## Appendix: s–d transfer under compression in a barium model

### Model and conventions

Energies are measured from the flat potential outside the atomic core, at zero temperature. An atom occupies a sphere of radius $S$ and volume $V=4\pi S^3/3$. Its $Z$ conduction electrons are divided between an s band and a d band,

$$N_s+N_d=Z. \tag{1}$$

Orthogonality to the core is represented by a node at the core radius $r_c$, with the wavefunction zero inside. The lowest s state is $\psi=\sin[k(r-r_c)]/r$, and the sphere boundary condition is $\psi'(S)=0$. This gives $\tan[k(S-r_c)]=kS$. With $\theta=k(S-r_c)$ and $0<\theta<\pi/2$, the band bottom $B$ is

$$B=\frac{\hbar^2\tan^2\theta}{2mS^2},\qquad \frac{r_c}{S}=1-\theta\cot\theta. \tag{2}$$

Above $B$ the s band is taken as parabolic with the free-electron mass $m$. The d band is a rectangle of width $W$ and centre $C$ that holds ten electrons per atom. Hybridisation is left out. The two bands are then filled up to the levels

$$\mu_s=B+\varepsilon,\quad \varepsilon=\frac{\hbar^2}{2m}\left(\frac{3\pi^2N_s}{V}\right)^{2/3},\qquad \mu_d=C-\frac W2+\frac{W N_d}{10}. \tag{3}$$

The model keeps $r_c$ and $C$ fixed under compression and takes $W\propto S^{-5}$.

The barium model has no 4f electrons and the following assumed parameters: $Z=$ 2, $r_c=$ 0.8 Å, $C=$ 6.5 eV and, at the initial volume $V_0$, $S_0=$ 2.5 Å and $W_0=$ 5 eV. Setting $\mu_s=\mu_d$ at $V_0$ gives $N_d=$ 0.433. The question is the value of $N_d$ at $V_1=$ 0.8 $V_0$.

### Incorrect attempt: the conclusion is wrong

The attempt starts from a model lanthanide row. Its members have equal $Z$, the localised 4f count $n_f$ rises by one from member to member, and the preferred crystal structure changes along the row.

- **W1.** The structure changes along the row, and so does $n_f$.
- **W2.** Therefore the 4f occupation is the electronic variable that selects the structure.
- **W3.** The barium model has $n_f=0$ at both volumes.
- **W4.** Therefore compression leaves the structure-selecting occupation unchanged, and the conduction electrons keep their initial division.

**Wrong answer:** $dN_d/d\ln V=0$, so $N_d$ is still 0.433 at $V_1$, and compression cannot change the preferred structure.

### The symptom

Inserting the frozen division into equation (3) at $V_1$ gives $\mu_s=$ 5.11 eV and $\mu_d=$ 3.19 eV. The same metal has two Fermi levels, 1.92 eV apart.

The band energy per atom is

$$E=N_sB+\tfrac35N_s\varepsilon+N_d\left(C-\frac W2\right)+\frac{W N_d^2}{20}. \tag{4}$$

At fixed $V$ and $Z$ its derivative is $\partial E/\partial N_d=\mu_d-\mu_s$. This is negative for the frozen division, so moving electrons from s to d lowers the energy. The wrong answer is not the ground state.

### The faulty lines

The first fault is W2. A trend along a row identifies $n_f$ as the cause only if the other variables stay fixed. Let $r_c$ shrink along the model row at fixed $V$, $C$ and $W$, and let the 4f shell contribute no states at the Fermi level. Then $n_f$ is absent from equations (1)–(3), but $N_d$ still changes through $B$. At fixed $V$, equation (2) and the condition $\mu_s=\mu_d$ give

$$\frac{\partial N_d}{\partial\ln r_c}=\frac{B}{K}\,\frac{2(r_c/S)\tan\theta}{\theta-\sin\theta\cos\theta}>0,\qquad K=\frac{W}{10}+\frac{2\varepsilon}{3N_s}. \tag{5}$$

The sign follows from $\sin2\theta<2\theta$. Hence $N_d$ falls along the row as the core shrinks. If the structural energy difference depends on $N_d$, this fall can produce the structural trend without any 4f band occupation. For the barium model at $V_0$ the derivative in equation (5) is 1.25.

W4 contains a separate fault. Even if $n_f$ selected the structure, a constant $n_f$ would not imply a constant $N_d$: equations (1)–(3) with $\mu_s=\mu_d$ determine $N_d$ at each volume without reference to $n_f$.

### Mended derivation

**Band bottom.** For $r_c\ll S$, expansion of equation (2) gives $\tan^2\theta\to3r_c/S$, and therefore

$$B\to\frac{3\hbar^2r_c}{2mS^3}=\frac{3\hbar^2}{2mr_c^2}\,\frac{\Omega_c}{V},\qquad \Omega_c=\frac{4\pi r_c^3}{3}. \tag{6}$$

With lengths in bohr this is $3r_c/S^3$ Ry. At fixed $r_c$, the s-band bottom thus rises in proportion to $\Omega_c/V$ in this limit. For the assumed radii at $V_0$ the limiting form gives 0.585 eV, whereas equation (2) gives 1.19 eV. The root of equation (2) is therefore retained below.

Differentiating equation (2) at fixed $r_c$ gives

$$\frac{d\ln B}{d\ln V}=-\gamma,\qquad \gamma=\frac{2\sin^3\theta}{3\cos\theta\,(\theta-\sin\theta\cos\theta)}>0, \tag{7}$$

with $\gamma\to1$ in the small-core limit.

**Common Fermi level.** The ground state satisfies $\mu_s=\mu_d$. Write a prime for $d/d\ln V$. Equation (1) gives $N_s'=-N_d'$, and $W\propto V^{-5/3}$ gives $W'=-5W/3$. The two levels change by

$$\mu_s'=-\gamma B-\frac{2\varepsilon}{3}-\frac{2\varepsilon}{3N_s}N_d',\qquad
\mu_d'=\frac{5W}{6}\left(1-\frac{N_d}{5}\right)+\frac{W}{10}N_d'.$$

Equating them yields

$$\frac{dN_d}{d\ln V}=-\frac{\gamma B+\dfrac{2\varepsilon}{3}+\dfrac{5W}{6}\left(1-\dfrac{N_d}{5}\right)}{\dfrac{W}{10}+\dfrac{2\varepsilon}{3N_s}}. \tag{8}$$

Every term in the numerator is positive for $N_d<5$, and the denominator is positive. With $Z=2$ and both bands partly filled, $N_d<2$, so compression transfers electrons from s to d. The three numerator terms represent the core-driven rise of the s bottom, the rise of the s kinetic energy and the broadening of the d band.

At $V_0$ the derivative is −4.11. The core term supplies 20.9 % of the numerator.

### Size of the error for the barium model

Solving $\mu_s=\mu_d$ at each volume, without linearising in the compression, gives:

| Quantity | $V_0$ | $V_1$ |
|---|---:|---:|
| $\Omega_c/V$ | 0.0328 | 0.0410 |
| $B$ (eV) | 1.19 | 1.59 |
| $W$ (eV) | 5 | 7.25 |
| $N_s$ | 1.57 | 0.765 |
| $N_d$ | 0.433 | 1.24 |
| Fermi level (eV) | 4.22 | 3.77 |

The correct transfer is 0.802 electrons per atom, whereas the incorrect attempt gives zero. Its frozen $N_d$ lies 64.9 % below the correct value at $V_1$.

The plot below shows $N_d$ against $V/V_0$ for the barium model, with $Z=$ 2, $r_c=$ 0.8 Å and $C=$ 6.5 eV held fixed and $W\propto S^{-5}$. Read from right to left, in the direction of compression, the curve for a common Fermi level climbs steadily from 0.433 to 1.24, while the frozen division of the incorrect attempt stays on the horizontal line. The two agree only at $V_0$.

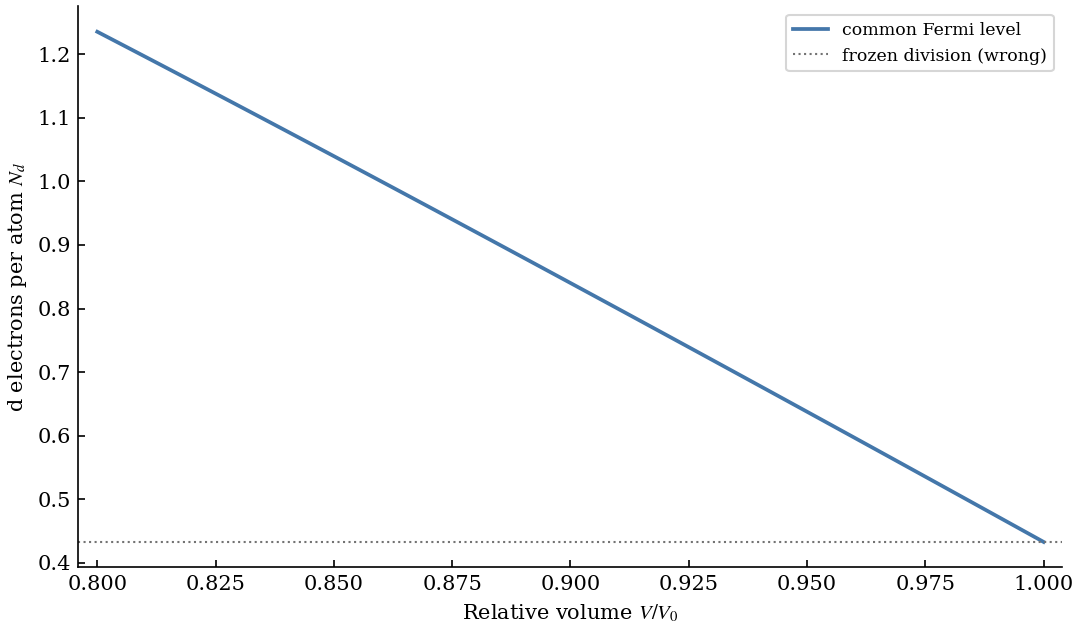

If the structural energy difference is a function of $N_d$ that changes sign once between the two tabulated values, this compression changes the preferred structure of the barium model. The change occurs with $n_f=0$ throughout.